# Which velocity operator and effective-mass formula hold for a non-local potential?I model the conduction electrons of a metal line as a uniform, spin-unpolarised electron gas in the Hartree–Fock approximation, with an assumed density $n=$ 2.5 × 10²² cm$^{-3}$ and a neutralising background. The Fock exchange operator is non-local.

If I take $\mathbf p/m$ as the velocity, the sum over other states in the usual $\mathbf k\cdot\mathbf p$ mass formula vanishes, because plane waves are eigenstates of both $\mathbf p$ and the Fock Hamiltonian. That leaves $m^*=m$. But if I differentiate the Fock eigenvalue twice at $k=0$, I get a different mass. What replaces $\mathbf p/m$, what happens to the mass formula, and can the result be derived in two independent ways?

## Answer

The velocity acquires a commutator with the non-local potential, and the mass formula acquires a double commutator. In your gas the double commutator carries the whole difference between $m^*$ and $m$.

### Statement and conventions

Let

$$H=\frac{p^2}{2m}+V_{\rm loc}(\mathbf r)+V_{\rm nl},\qquad (V_{\rm nl}\psi)(\mathbf r)=\int V(\mathbf r,\mathbf r')\,\psi(\mathbf r')\,d^3r' .$$

$V_{\rm loc}$ is bounded and lattice-periodic. The kernel is Hermitian and satisfies $V(\mathbf r+\mathbf R,\mathbf r'+\mathbf R)=V(\mathbf r,\mathbf r')$ for lattice vectors $\mathbf R$. Spin–orbit coupling is left out. Bloch states are $\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$, with $u_{n\mathbf k}$ periodic and normalised over one cell. In expectation values the outer integral covers one cell and the kernel integral covers all space. Define

$$H(\mathbf k)=e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r},\qquad \partial_a=\partial/\partial k_a,\qquad (m^{*-1})_{ab}=\hbar^{-2}\,\partial_a\partial_bE_n .$$

The velocity operator is

$$\mathbf v=\frac{i}{\hbar}[H,\mathbf r]=\frac{\mathbf p}{m}+\frac{i}{\hbar}[V_{\rm nl},\mathbf r],\qquad e^{-i\mathbf k\cdot\mathbf r}\,\mathbf v\,e^{i\mathbf k\cdot\mathbf r}=\frac1\hbar\nabla_{\mathbf k}H(\mathbf k). \tag{1}$$

For a non-degenerate level $n$, with $|l\rangle$ denoting $u_{l\mathbf k}$,

$$\partial_a\partial_bE_n=\langle n|\partial_a\partial_bH|n\rangle+2\,{\rm Re}\sum_{l\ne n}\frac{\langle n|\partial_aH|l\rangle\langle l|\partial_bH|n\rangle}{E_n-E_l}, \tag{2}$$

$$\langle n|\partial_a\partial_bH|n\rangle=\frac{\hbar^2}{m}\delta_{ab}-\langle\psi_{n\mathbf k}|[r_a,[r_b,V_{\rm nl}]]|\psi_{n\mathbf k}\rangle . \tag{3}$$

### Derivation 1: commutators and differentiated eigenstates

**Velocity.** The Heisenberg equation gives $\mathbf v=\dot{\mathbf r}=(i/\hbar)[H,\mathbf r]$. From $[r_a,p_b]=i\hbar\delta_{ab}$ follows $[p^2/2m,\mathbf r]=-i\hbar\,\mathbf p/m$. The local potential commutes with $\mathbf r$, so the first half of (1) results.

Now differentiate the definition of $H(\mathbf k)$. Both exponentials contribute:

$$\partial_aH(\mathbf k)=-ir_aH(\mathbf k)+iH(\mathbf k)r_a=i[H(\mathbf k),r_a].$$

Since $\mathbf r$ commutes with $e^{i\mathbf k\cdot\mathbf r}$, the right side is $\hbar\,e^{-i\mathbf k\cdot\mathbf r}v_ae^{i\mathbf k\cdot\mathbf r}$. This is the second half of (1).

**Second derivative of the Hamiltonian.** Apply the same rule again:

$$\partial_a\partial_bH(\mathbf k)=i\,[\,i[H(\mathbf k),r_b],r_a]=-[r_a,[r_b,H(\mathbf k)]].$$

For the kinetic energy, $[r_b,p^2/2m]=i\hbar p_b/m$ and $[r_a,i\hbar p_b/m]=-\hbar^2\delta_{ab}/m$. The leading minus sign turns this into $+\hbar^2\delta_{ab}/m$. The non-local potential supplies the remaining term of (3).

**Second derivative of the energy.** Differentiate $(H(\mathbf k)-E_n)|n\rangle=0$:

$$(\partial_bH-\partial_bE_n)|n\rangle+(H-E_n)|\partial_bn\rangle=0 .$$

Projection on $\langle n|$ and on $\langle l|$ with $l\ne n$ gives

$$\partial_bE_n=\langle n|\partial_bH|n\rangle,\qquad \langle l|\partial_bn\rangle=\frac{\langle l|\partial_bH|n\rangle}{E_n-E_l}.$$

Differentiating $\partial_aE_n=\langle n|\partial_aH|n\rangle$ with respect to $k_b$ yields

$$\partial_a\partial_bE_n=\langle n|\partial_a\partial_bH|n\rangle+2\,{\rm Re}\,\langle n|\partial_aH|\partial_bn\rangle .$$

Insert the complete set of states between $\partial_aH$ and $|\partial_bn\rangle$. The term $l=n$ contains $\langle n|\partial_bn\rangle$, which is imaginary because $\langle n|n\rangle=1$ at every $\mathbf k$. Its partner $\langle n|\partial_aH|n\rangle$ is real, so this term has no real part. The terms $l\ne n$ give (2). ∎

### Derivation 2: packet motion and elimination of the other states

This route works with plane-wave amplitudes. It uses no operator commutator to find the velocity and differentiates no eigenstate.

**Velocity.** Let a packet have the smooth, rapidly decaying momentum amplitude $\varphi(\mathbf K,t)$. Write $\mathbf K=\mathbf k+\mathbf G$, with $\mathbf k$ in the first Brillouin zone (BZ) and $\mathbf G$ a reciprocal-lattice vector. Collect the amplitudes in a column $c_{\mathbf G}(\mathbf k)=\varphi(\mathbf k+\mathbf G)$. Periodicity couples amplitudes whose wavevectors differ by a $\mathbf G$, so $i\hbar\,\dot c=h(\mathbf k)c$ with

$$h_{\mathbf G\mathbf G'}(\mathbf k)=\frac{\hbar^2|\mathbf k+\mathbf G|^2}{2m}\delta_{\mathbf G\mathbf G'}+\tilde V_{\rm loc}(\mathbf G-\mathbf G')+\tilde V(\mathbf k+\mathbf G,\mathbf k+\mathbf G'),$$

$$\tilde V(\mathbf K,\mathbf K')=\frac1\Omega\int_{\rm cell}d^3r\int d^3r'\,e^{-i\mathbf K\cdot\mathbf r}V(\mathbf r,\mathbf r')e^{i\mathbf K'\cdot\mathbf r'} .$$

Here $\Omega$ is the cell volume, and $h(\mathbf k)$ is the matrix of $H(\mathbf k)$ in the functions $e^{i\mathbf G\cdot\mathbf r}/\sqrt\Omega$. In momentum space the position is $i\nabla_{\mathbf K}$, hence $\langle\mathbf r\rangle=\int_{\rm BZ}c^\dagger\,i\nabla_{\mathbf k}c\;d^3k$. Its time derivative is

$$\frac{d\langle\mathbf r\rangle}{dt}=\frac1\hbar\int_{\rm BZ}\left[-c^\dagger h\nabla_{\mathbf k}c+c^\dagger\nabla_{\mathbf k}(hc)\right]d^3k=\int_{\rm BZ}c^\dagger\,\frac{\nabla_{\mathbf k}h}{\hbar}\,c\;d^3k .$$

The velocity matrix is therefore $\nabla_{\mathbf k}h/\hbar$. Its kinetic part is $\hbar(\mathbf k+\mathbf G)/m$, the matrix of $\mathbf p/m$. In its non-local part the derivative multiplies the kernel by $-i(\mathbf r-\mathbf r')$. The resulting kernel, $(i/\hbar)V(\mathbf r,\mathbf r')(\mathbf r'-\mathbf r)$, is that of $(i/\hbar)[V_{\rm nl},\mathbf r]$. This is (1).

A second derivative multiplies the kernel by $-(r_a-r'_a)(r_b-r'_b)$, which is the kernel of $-[r_a,[r_b,V_{\rm nl}]]$. With the kinetic part $\hbar^2\delta_{ab}/m$ this is (3).

**Mass.** Fix $\mathbf k$ and use the eigenvectors of $h(\mathbf k)$ as a basis. For a small displacement $\mathbf q$ put $h(\mathbf k+\mathbf q)=h(\mathbf k)+W$. With repeated Cartesian indices summed,

$$W=q_a\,\partial_ah+\tfrac12q_aq_b\,\partial_a\partial_bh+o(q^2).$$

Let $Q$ denote all basis states except $n$, and scale the displaced eigenvector to $(1,\chi)$. The $Q$ rows of the eigenvalue equation give $\chi=(E-h_{QQ}(\mathbf k+\mathbf q))^{-1}W_{Qn}$. Insertion into row $n$ gives

$$E-E_n=W_{nn}+W_{nQ}\,\bigl(E-h_{QQ}(\mathbf k+\mathbf q)\bigr)^{-1}W_{Qn}. \tag{4}$$

Both $W_{nQ}$ and $W_{Qn}$ are of first order in $q$. To second order the inverse can thus be taken at $\mathbf q=0$, where it is diagonal with entries $1/(E_n-E_l)$:

$$E=E_n+q_a\langle n|\partial_ah|n\rangle+\tfrac12q_aq_b\left[\langle n|\partial_a\partial_bh|n\rangle+2\sum_{l\ne n}\frac{\langle n|\partial_ah|l\rangle\langle l|\partial_bh|n\rangle}{E_n-E_l}\right]+o(q^2).$$

Exchanging $a$ and $b$ conjugates each product in the sum, so the symmetric factor $q_aq_b$ selects the real part. Where $h$ is twice continuously differentiable near $\mathbf k$, the implicit function theorem makes the $E(\mathbf q)$ defined by (4) twice differentiable. The symmetrised bracket is then its second derivative, which is (2). ∎

### Your electron gas

Let $k_F=(3\pi^2n)^{1/3}$, $s=|\mathbf r-\mathbf r'|$ and $z=k_Fs$. The density matrix per spin is $(\sin z-z\cos z)/(2\pi^2s^3)$. Give the exchange interaction a screening factor $e^{-\kappa s}$, to be removed at the end:

$$V(s)=-\frac{e^2}{4\pi\varepsilon_0s}\,e^{-\kappa s}\,\frac{\sin z-z\cos z}{2\pi^2s^3}.$$

At $k=0$ the angular average replaces $s_as_b$ by $s^2\delta_{ab}/3$. With $\eta=\kappa/k_F$,

$$-\langle[r_a,[r_b,V_{\rm nl}]]\rangle=\delta_{ab}\,\frac{e^2}{4\pi\varepsilon_0}\,\frac{2}{3\pi k_F}\int_0^\infty e^{-\eta z}(\sin z-z\cos z)\,dz=\delta_{ab}\,\frac{e^2}{4\pi\varepsilon_0}\,\frac{4}{3\pi k_F(1+\eta^2)^2}.$$

The sum in (2) vanishes for plane waves. With the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ and $\kappa\to0$,

$$\frac{m}{m^*}=1+\frac{4}{3\pi k_Fa_0}.$$

The eigenvalue confirms this. Integrating the bare exchange $-e^2/(\varepsilon_0|\mathbf k-\mathbf k'|^2)$ over the Fermi sphere, with measure $d^3k'/(2\pi)^3$, gives, for $x=k/k_F$ and energies in units of $\hbar^2k_F^2/m$,

$$\epsilon(x)=\frac{x^2}{2}-\lambda F(x),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|,\qquad \lambda=\frac{2}{\pi k_Fa_0}.$$

Near $x=0$, $F=1-x^2/3+\dots$, so $\epsilon''(0)=1+2\lambda/3$, the same ratio.

For the assumed density, $k_F=$ 9.05 nm$^{-1}$ and $m^*=$ 0.530 $m$. The velocity changes too: at $k=$ 0.5 $k_F$ it is $\epsilon'(x)/x=$ 1.99 times $\hbar k/m$.

**A case with both terms.** Add a local potential $2U\cos(gk_Fx_1)$ along the coordinate $x_1$, hold the Fock operator of the uniform gas fixed, and keep the three plane waves $-g,0,g$. Take the assumed values $g=$ 3 and $U=$ 1, in the units above. At $k=0$ the lowest state mixes the wave $0$ with the even combination of $\pm g$. With $\Delta=\epsilon(g)-\epsilon(0)$, the weight of that combination and the energy are

$$w=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+8U^2}}\right),\qquad E=\frac{\epsilon(0)+\epsilon(g)-\sqrt{\Delta^2+8U^2}}{2}.$$

The velocity couples this state to the odd combination, whose energy is $\epsilon(g)$. Formula (2) becomes

$$\frac{m}{m^*}=(1-w)\,\epsilon''(0)+w\,\epsilon''(g)+\frac{2w\,\epsilon'(g)^2}{E-\epsilon(g)} .$$

| Velocity used, same states and energies | $m^*/m$ along $x_1$ |
|---|---|
| $\mathbf p/m$, without the double commutator | 1.18 |
| full $\mathbf v$, with the double commutator | 0.593 |

In this model the incomplete formula makes the electron heavier than $m$, while the complete one makes it lighter.

Do the two formulas still fall on opposite sides of $m$ when the local potential is weaker or stronger? The plot shows $m^*/m$ along $x_1$ at $k=0$ against $U$, with $n=$ 2.5 × 10²² cm$^{-3}$ and $g=$ 3 held fixed. Both masses grow with $U$, but the incomplete formula starts at $m$ and rises above it, while the complete one starts at the uniform-gas value 0.530 $m$ and stays below $m$ over the whole range shown.

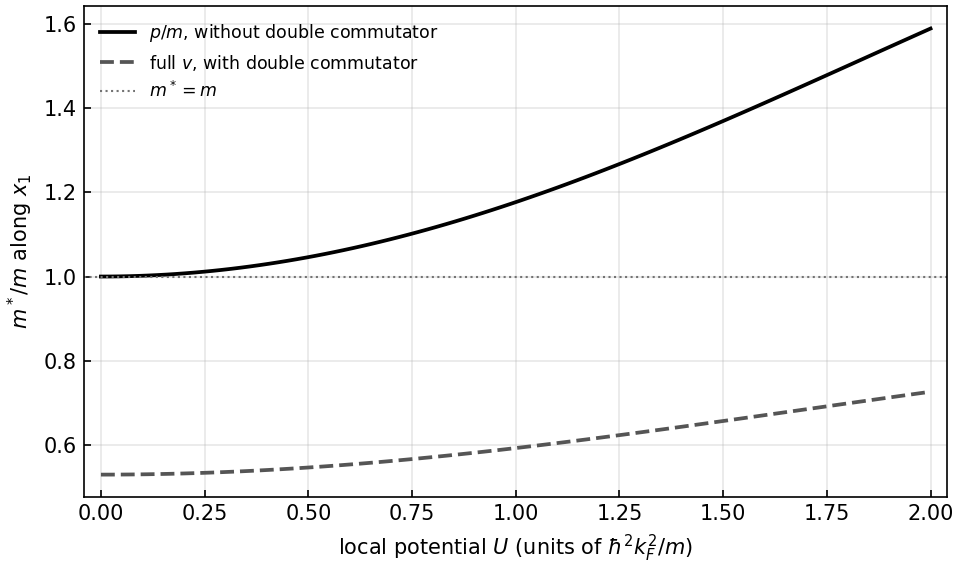

### What each route assumes

**Both routes** take $V_{\rm nl}$ as a fixed, lattice-periodic operator that does not change with the $\mathbf k$ at which it is probed. In Hartree–Fock this means that the Fock operator is built from the occupied states and then held fixed. The level $n$ must be non-degenerate at the chosen $\mathbf k$.

**Derivation 1** uses real-space commutators as convergent integrals. It suffices that $\int|V(\mathbf r,\mathbf r')|\,|\mathbf r-\mathbf r'|^j\,d^3r'$ is bounded in $\mathbf r$ for $j=0,\dots,3$. The route also needs a differentiable, normalised eigenstate and a complete set $|l\rangle$. The screened kernel with $\kappa>0$ meets the integral condition. At $\kappa=0$ the integrand $\sin z-z\cos z$ does not decay, so the double commutator has to be read as the limit $\kappa\to0$.

**Derivation 2** needs an $h$ whose non-local part is bounded and, in norm, twice continuously differentiable near the chosen $\mathbf k$. For the velocity it also needs packets whose amplitudes lie where $h$ is differentiable. The bare exchange of the uniform gas therefore qualifies directly at every $\mathbf k$ for which no $|\mathbf k+\mathbf G|$ equals $k_F$. On the Fermi sphere itself $F'(x)=\frac{1}{2x}-\frac{1+x^2}{4x^2}\ln\left|\frac{1+x}{1-x}\right|$ diverges, and the premise of this route fails.